# Onsager escape probability and its low-field slope

## Statement

Two charges $\pm e$ diffuse in an unbounded, uniform dielectric of relative permittivity $\varepsilon$ at temperature $T$. Their relative diffusion coefficient is constant, their mobilities obey the Einstein relation, and they recombine on meeting (a point sink). A uniform field of magnitude $E$ points along $z$. In SI units, with Boltzmann's constant $k$, define

$$r_c=\frac{e^2}{4\pi\varepsilon\varepsilon_0kT},\qquad F=\frac{eE}{kT}.$$

Pairs created at separation $r_0$ with isotropic orientation escape with probability

$$P=\exp(-r_c/r_0)\,\bigl[1+SE+O(E^2)\bigr],\qquad S=\frac{er_c}{2kT}=\frac{e^3}{8\pi\varepsilon\varepsilon_0k^2T^2}.\tag{1}$$

The slope-to-intercept ratio $S$ is independent of $r_0$. A model with two angular basis functions gives both terms, and the solution for arbitrary field proves them.

## Escape equation

Let $\mathbf r$ point from the negative to the positive charge, and put $\mu=\cos\theta=z/r$. The potential energy is $-kT(r_c/r+Fz)$. The probability $q(r,\mu)$ of escape from $\mathbf r$ obeys the backward Smoluchowski equation, from which the diffusion coefficient cancels:

$$\nabla^2q-\frac{r_c}{r^2}\,\partial_rq+F\,\partial_zq=0.\tag{2}$$

The boundary conditions are $q\to0$ as $r\to0$ and $q\to1$ as $r\to\infty$. The isotropic average is $P=\tfrac12\int_{-1}^{1}q(r_0,\mu)\,d\mu$.

## Two-mode model

Keep the basis functions $1$ and $\mu$, to first order in $F$:

$$q=q_0(r)+F\,[u(r)+\mu\,v(r)].$$

Since $\partial_zq_0=\mu q_0'$, no higher Legendre polynomial is driven at this order. With $L=d^2/dr^2+(2/r-r_c/r^2)\,d/dr$, equation (2) becomes

$$Lq_0=0,\qquad Lu=0,\qquad Lv-\frac{2v}{r^2}=-q_0'.$$

The operator $L$ annihilates $1$ and $\exp(-r_c/r)$. The zero-field boundary conditions fix $q_0$, and the sink makes $u$ proportional to it:

$$q_0=\exp(-r_c/r),\qquad u=Cq_0,\qquad v=\tfrac12r_cq_0.$$

The homogeneous solutions for $v$ are $r-r_c/2$, which violates the sink condition, and $(r+r_c/2)\,q_0$, whose growth has no counterpart in the outer solution that follows.

The constant $C$ is set at large distances, where $Fr$ need not be small. For $r\gg r_c$ the model drops the Coulomb drift and takes the decaying point-source solution of $(\nabla^2+F\partial_z)(1-q)=0$:

$$1-q=\frac Ar\exp\!\left[-\tfrac12Fr(1+\mu)\right].$$

In the overlap $r_c\ll r\ll1/F$ the outer and inner forms must agree:

$$1-\frac Ar+\tfrac12AF(1+\mu)=1-\frac{r_c}{r}+F\left(C+\tfrac12r_c\mu\right).$$

To leading order $A=r_c$ and $C=r_c/2$, and the terms in $\mu$ then match as well. Hence

$$q=\exp(-r_c/r)\left[1+\tfrac12Fr_c(1+\mu)\right].\tag{3}$$

Averaging over $\mu$ gives (1). The ratio $S$ contains no $r_0$ because $u$ and $q_0$ have the same radial shape.

## Proof from the solution for arbitrary field

Put $a=r_c/r$ and $b=Fr(1+\mu)/2$. With subscripts for derivatives, (2) multiplied by $r^2/a$ reads

$$\bigl[a(q_{aa}+q_a)-b(2q_{ab}+2q_a+q_b)\bigr]+\frac{Fr_c}{a^2}\bigl[b(q_{bb}+q_b)+q_b+aq_a\bigr]=0.$$

Let $G(x)=\sum_{n\ge0}x^n/(n!)^2=I_0(2\sqrt x)$, where $I_0$ is the modified Bessel function; the series gives $xG''+G'=G$. The solution is

$$q=\exp(-b)\int_a^\infty G(bs)\exp(-s)\,ds.\tag{4}$$

To verify it, write $W=\exp(-a-b)$ and $x=ab$. Then $q_a=-WG(x)$. Integrating $\partial_bq_a=\partial_a(aWG')$ from $a$ to infinity gives $q_b=aWG'(x)$. The first bracket becomes $(-1+2-1)\,xWG'=0$, and the second becomes $aW(xG''+G'-G)=0$.

Termwise integration gives $q=1$ at $a=0$. The inequality $G(x)\le\exp(2\sqrt x)$ then yields $0\le1-q\le a$ and $q\le2\exp(b-a/2)$, so both boundary conditions hold. By the maximum principle, (4) is the unique solution.

At $b=0$, $q=\exp(-a)$. Expanding $q_b$ and integrating gives

$$q=\exp(-a)\left[1+ab+\tfrac14a(a-2)b^2+O(b^3)\right].$$

Since $ab=Fr_c(1+\mu)/2$, the first two terms are the two-mode result (3).

For isotropic pairs $a=r_c/r_0$, and $b$ is uniform between $0$ and $B=Fr_0$. Integration by parts gives

$$P=\exp(-a)+a\int_0^B\left(1-\frac bB\right)\exp(-a-b)\,G'(ab)\,db.\tag{5}$$

With the averages $\langle b\rangle=B/2$ and $\langle b^2\rangle=B^2/3$, the expansion of $q$ becomes

$$P=\exp(-r_c/r_0)\left[1+\tfrac12Fr_c+\tfrac1{12}F^2r_c(r_c-2r_0)+O(F^3)\right].\tag{6}$$

This proves (1) and shows that $r_0$ first enters the bracket at second order.

## Numbers for two model gate oxides

Consider electron–hole pairs that obey the premises above at 298 K. The assumed relative permittivities are 4 (oxide I) and 20 (oxide II), and the assumed initial separation is 5 nm in both. The results are those of the model.

| Oxide | $r_c$ (nm) | $P$ at zero field | $S$ (cm/V) |
|---|---|---|---|
| I | 14.0 | 0.0606 | 2.73 × 10⁻⁵ |
| II | 2.80 | 0.571 | 5.46 × 10⁻⁶ |

The next table compares the two-mode probability, (1) without its remainder, with the full result (5).

The plot below shows the same comparison as a function of the field, with each probability divided by its zero-field value, at $T$ = 298 K and $r_0$ = 5 nm for oxide I ($\varepsilon$ = 4) and oxide II ($\varepsilon$ = 20). The two-mode results are straight lines of slope $S$, tangent to the full curves at zero field. As the field grows, the full curve rises above its line for oxide I and falls below it for oxide II.

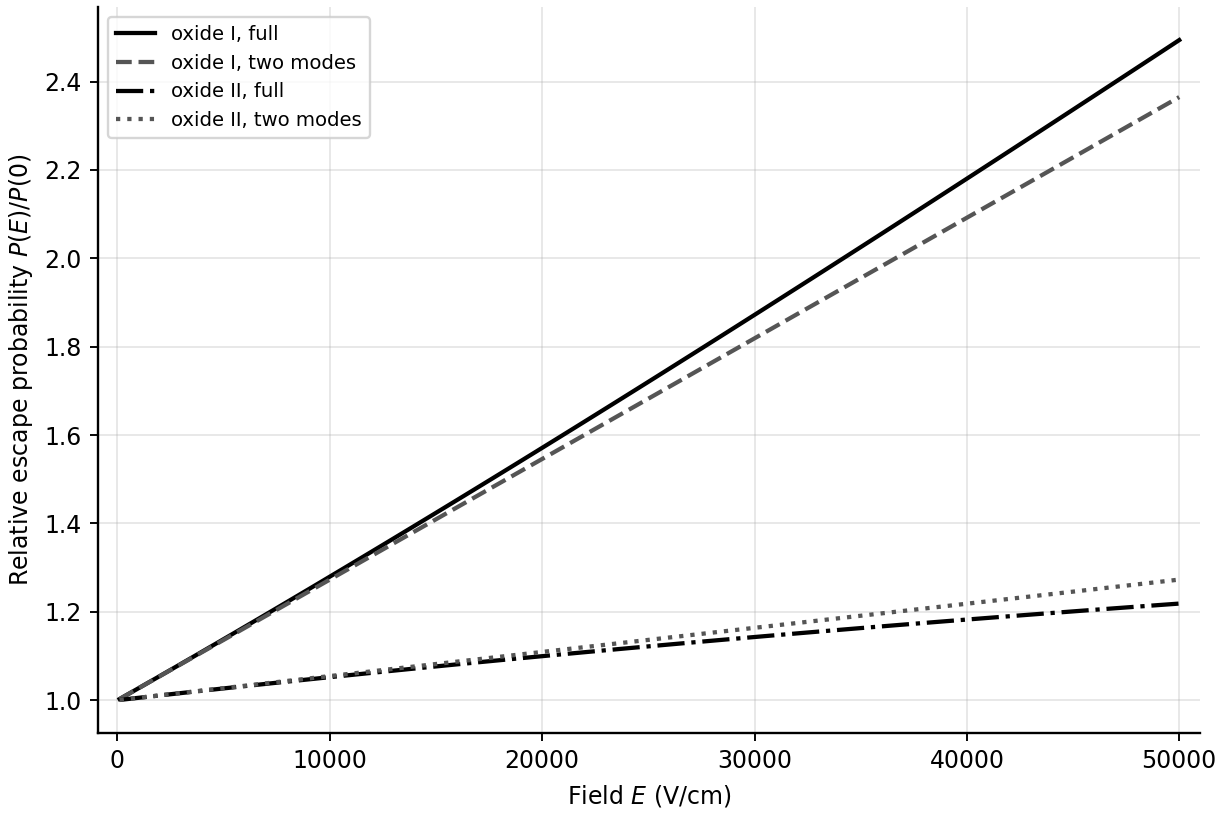

| $E$ (V/cm) | I, two modes | I, full | II, two modes | II, full |
|---|---|---|---|---|
| 2000 | 0.06389 | 0.06391 | 0.5770 | 0.5770 |
| 10000 | 0.07712 | 0.07753 | 0.6019 | 0.6005 |
| 50000 | 0.1433 | 0.1511 | 0.7266 | 0.6956 |

At these fields the full result lies above the two-mode line for oxide I, where $r_c>2r_0$, and below it for oxide II, where $r_c<2r_0$, in agreement with the sign of the quadratic term in (6). Oxide II has the larger zero-field yield, while its $S$ is smaller by the ratio of the permittivities, a factor of 5.0.